APPENDIX. HOPPING, LEVEL SHIFT AND STIFFNESS OF A BUCKLED DIMER, INFERRED FROM TILT, SPLITTING AND BARRIER

1. Readings and question

A dimer on α-Sn(001) is modelled as two atoms that share two electrons and can tilt out of the surface plane. A constrained calculation for such a dimer is taken to return four values. They are made for this exercise and rounded as data are; the number after ± is a standard deviation.

Tilt at the energy minimum: θ₀ = 20.5° ± 0.5°
Splitting of the two one-electron levels at that tilt: Δ = 1.24 ± 0.04 eV
Energy barrier between the two opposite tilts: B = 0.135 ± 0.010 eV
Curvature of the energy at the minimum: κ = 4.7 ± 0.3 eV/rad²

The barrier is the energy at zero tilt minus the energy at the minimum, with the electrons in their ground state at both points. The curvature is the second derivative of the energy with respect to the tilt in radians. The four errors are taken as independent.

Three parameters are sought: the hopping t between the two dangling orbitals, the shift α of an orbital energy per unit of tilt, and the elastic stiffness k. The first three readings determine them. The fourth then tests the model and afterwards sharpens the estimates. The inferred values belong to the model and its made-up readings, not to the material.

2. Model and conventions

The angle θ lies between the dimer axis and the surface plane. It is measured in radians in all formulas, and its sign tells the two senses of tilt apart. Each atom contributes one orbital, and the two orbitals are orthogonal. Their energies are +αθ on atom 1 and −αθ on atom 2, relative to their common value at θ = 0. The positive sense of θ is chosen such that α > 0. The orbitals are coupled by the matrix element −t with t > 0. All other coordinates are held fixed, interactions between the electrons are left out, and the lattice contributes the elastic energy kθ²/2 with k > 0.

The one-electron Hamiltonian is the matrix with rows (αθ, −t) and (−t, −αθ). Its trace is zero and its determinant is −(t² + α²θ²), so its eigenvalues are ±u, where

u = √(t² + α²θ²).   (1)

In the ground state two electrons of opposite spin occupy the level −u. The total energy is therefore

E(θ) = −2u + kθ²/2.   (2)

3. Threshold, tilt and barrier

Define S = 2α²/k, which is an energy. Equation (1) gives θ² = (u² − t²)/α², so the elastic energy equals (u² − t²)/S. Completing the square in equation (2) yields

E = (u − S)²/S − S − t²/S.   (3)

The variable u can take every value from t upwards, with u = t at zero tilt. Two cases follow.

If S ≤ t, the square in equation (3) is smallest at u = t. The symmetric dimer is then the minimum.

If S > t, the square vanishes at u = S, which is reached at two opposite tilts. The symmetric dimer is then unstable. Written in the original parameters, the condition for buckling is

2α² > kt.   (4)

The curvature at zero tilt confirms this: E″(0) = k − 2α²/t, which is negative under condition (4).

Inserting u = S in equation (1) gives the tilt of the buckled dimer,

θ₀² = (S² − t²)/α² = (2α/k)² − (t/α)².   (5)

The levels at this tilt are ±S, so their splitting is

Δ = 2S = 4α²/k.   (6)

The barrier is the value of the square in equation (3) at u = t, because the square is zero at the minimum:

B = (S − t)²/S.   (7)

For the curvature, differentiate equation (2) twice. Since du/dθ = α²θ/u, the first derivative is kθ − 2α²θ/u and the second is k − 2α²t²/u³. At u = S, with 2α² = kS, this becomes

κ = k(1 − t²/S²).   (8)

4. Inversion

Tilt and splitting alone do not fix the parameters. For given Δ and θ₀, any t between 0 and Δ/2 can be chosen; equation (5) then supplies α and equation (6) supplies k. The barrier selects one member of this family.

Equation (6) gives S = Δ/2. Equation (7) gives S − t = ±√(BS), and the positive root applies because a buckled dimer has t < S. Hence

t = Δ/2 − √(BΔ/2).   (9)

The hopping is positive if B < Δ/2, a condition that the readings meet. It is convenient to introduce the pure numbers

b = √(2B/Δ),   f = b(2 − b).   (10)

Then t = S(1 − b), and S² − t² = S²f. Equations (5) and (6) become

α = (Δ/2)√f / θ₀,   k = Δf/θ₀².   (11)

The strength of the instability is measured by the ratio of the two sides of condition (4),

r = 2α²/(kt) = S/t = 1/(1 − b).   (12)

This ratio depends on B/Δ and not on the tilt angle. An error in the angle changes α² and k by the same factor and leaves r untouched.

5. Values from the first three readings

The tilt is θ₀ = 0.3578 rad, and the auxiliary numbers are b = 0.467 and f = 0.716. Equations (9), (11) and (12) give

t = 0.331 eV
α = 1.466 eV/rad
k = 6.93 eV/rad²
r = 1.87

Equation (2) with these parameters has its minimum at the given tilt, and it returns the given splitting and barrier.

Two opposite minima, at the tilts ±θ₀ and a depth B below the symmetric dimer, appear in the plot of E(θ) − E(0) for the inferred hopping. The other two curves have larger hoppings, Δ/2 = 0.620 eV and 3Δ/4 = 0.930 eV, and only a single minimum at zero tilt. All three curves share α = 1.466 eV/rad and k = 6.93 eV/rad².

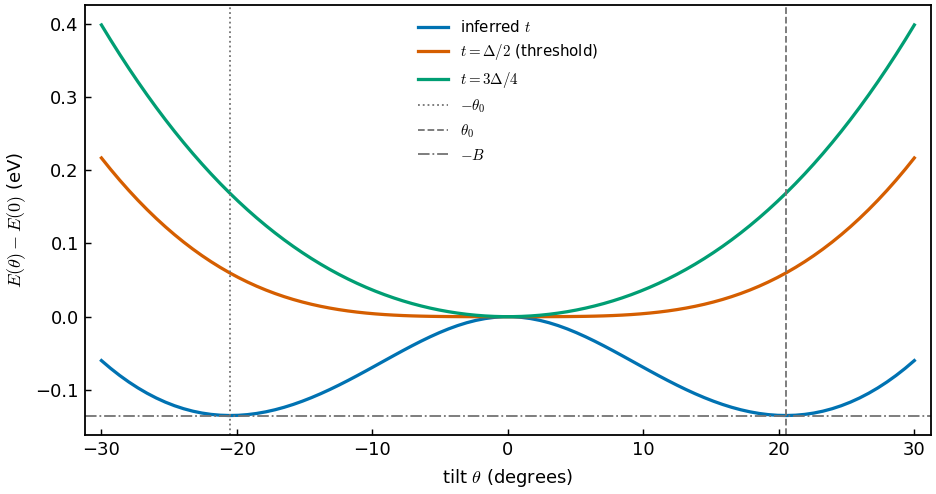

That r exceeds 1 is no separate test of condition (4). The inversion used the branch t < S, on which r > 1 holds by construction. A test needs a reading that has not been used, and the curvature provides it in section 8.

6. How the errors carry through

Let s_Δ = σ_Δ/Δ, s_B = σ_B/B and s_θ = σ_θ/θ₀ be the relative standard deviations of the readings. They are 3.2 %, 7.4 % and 2.4 %. To first order a relative change is a change of the logarithm, so logarithmic derivatives are the natural coefficients. Write δ_Δ, δ_B and δ_θ for small relative changes of the readings.

From equation (10), the relative change of b is (δ_B − δ_Δ)/2. Two combinations of b appear in what follows:

g = b/[2(1 − b)],   q = (1 − b)/(2 − b).   (13)

The change of ln(1 − b) is −g(δ_B − δ_Δ). The change of ln f is q(δ_B − δ_Δ), because d ln f/d ln b = 2(1 − b)/(2 − b) = 2q. Adding the direct dependence on Δ and θ₀ gives

δt/t = (1 + g)δ_Δ − gδ_B
δα/α = (1 − q/2)δ_Δ + (q/2)δ_B − δ_θ
δk/k = (1 − q)δ_Δ + qδ_B − 2δ_θ
δr/r = g(δ_B − δ_Δ).   (14)

For independent errors the variance of each result is the sum of the squared terms. With g = 0.437 and q = 0.348, the magnitudes of the terms are as follows, in percent.

Hopping t: 4.6 from Δ, 3.2 from B, none from θ₀; total 5.7
Level shift α: 2.7 from Δ, 1.3 from B, 2.4 from θ₀; total 3.8
Stiffness k: 2.1 from Δ, 2.6 from B, 4.9 from θ₀; total 5.9
Ratio r: 1.4 from Δ, 3.2 from B, none from θ₀; total 3.5

The splitting contributes the largest term to the error of t, and the tilt contributes the largest term to the error of k. The estimates with their standard deviations are

t = 0.331 ± 0.019 eV
α = 1.466 ± 0.056 eV/rad
k = 6.93 ± 0.41 eV/rad²

The linear step can be checked for k, which by equations (10) and (11) equals 2[√(2BΔ) − B]/θ₀². Move one reading at a time up and down by its standard deviation, take half the difference of the two values of k, and add the three results in quadrature. The outcome agrees with the linear standard deviation to within 1 %.

7. Correlated errors and the distance from the threshold

The three estimates share their readings, so their errors are correlated. The covariance of the relative errors of α and k is the sum of products of their coefficients in equations (14), each multiplied by the variance of the reading concerned:

(1 − q/2)(1 − q)s_Δ² + (q²/2)s_B² + 2s_θ².

Every term is positive, since q lies between 0 and 1/2 for 0 < b < 1. Division by the two standard deviations gives a correlation coefficient of 0.92.

This matters when r is formed from the fitted parameters. Treating the errors of t, α and k as independent in r = 2α²/(kt) would give a relative error of 11 %. The correct value from equations (14) is 3.5 %, less than a third of that. The result is

r = 1.87 ± 0.07.

The distance from the threshold is r − 1 = b/(1 − b). Its relative change is

δr/(r − 1) = (r/2)(δ_B − δ_Δ).   (15)

Here the factor is rg/(r − 1) = 1/[2(1 − b)] = r/2. As r approaches 1 the factor tends to 1/2. Thus, for fixed relative errors of B and Δ, the relative error of the distance stays finite at the threshold.

The ratio also tells how far a parameter must change to remove the buckling. At fixed α and k, the dimer becomes symmetric when the hopping rises to 2α²/k = Δ/2, which is 0.620 eV. At fixed α and t, it becomes symmetric when the stiffness rises to 2α²/t = rk. Adding the changes of ln r and ln k from equations (14) gives

δ(rk)/(rk) = (1 − q − g)δ_Δ + (q + g)δ_B − 2δ_θ,

and hence a critical stiffness of 13.0 ± 1.0 eV/rad².

8. The curvature as a test

Equations (8), (10) and (11) predict the curvature from the first three readings,

κ_p = kf = Δf²/θ₀².   (16)

The value is 4.96 eV/rad². Its relative change follows by adding the change of ln f to that of ln k:

δκ_p/κ_p = (1 − 2q)δ_Δ + 2qδ_B − 2δ_θ.   (17)

The relative variance of the prediction is therefore

V = (1 − 2q)²s_Δ² + 4q²s_B² + 4s_θ²,   (18)

which gives a standard deviation of 0.36 eV/rad². The reading κ has the relative standard deviation s_κ = σ_κ/κ, or 6.4 %. Because its error is independent of the others, the logarithmic discrepancy ρ = ln(κ/κ_p) has the variance V + s_κ² if the model holds.

The reading lies below the prediction by 0.56 standard deviations of this discrepancy. At this level of error the four values are compatible with the model. The agreement does not prove the model, since a different energy function may have the same tilt, splitting, barrier and curvature.

9. Estimates from all four readings

Four readings and three parameters leave one degree of freedom. Let y_i be the logarithmic corrections to Δ, B and θ₀, let s_i be their relative standard deviations, and let h_i be the coefficients in equation (17), namely 1 − 2q, 2q and −2. In the linear approximation the best corrections minimise

χ² = Σ y_i²/s_i² + (ρ − Σ h_i y_i)²/s_κ².   (19)

Setting the derivative with respect to y_i to zero gives y_i = s_i²h_i(ρ − Σ h_j y_j)/s_κ². Multiplication by h_i and summation determine the bracket as ρs_κ²/(V + s_κ²). Hence

y_i = s_i²h_iρ/(V + s_κ²),   χ²_min = ρ²/(V + s_κ²).   (20)

The corrections are −0.18 % for Δ, −2.2 % for B and 0.69 % for θ₀. Each is smaller in magnitude than the standard deviation of its reading. The minimum is χ² = 0.31 for one degree of freedom.

The errors shrink as well. Let J_i be the coefficients of one parameter in equations (14). Its relative variance before the fourth reading is Σ J_i²s_i², and its covariance with the predicted curvature is c = Σ J_i s_i²h_i. Inverting the quadratic form (19) with the Sherman–Morrison formula gives the new variance

Σ J_i²s_i² − c²/(V + s_κ²).   (21)

The subtracted term is not negative, so within the linear approximation the relative error of no parameter grows. Multiplying each of the first three readings by exp(y_i) and inserting them in equations (9) and (11) gives the final estimates:

t = 0.333 ± 0.018 eV
α = 1.448 ± 0.045 eV/rad
k = 6.77 ± 0.29 eV/rad²

With these parameters 2α²/(kt) = 1.86, so the model dimer lies on the buckled side of the threshold 2α² = kt.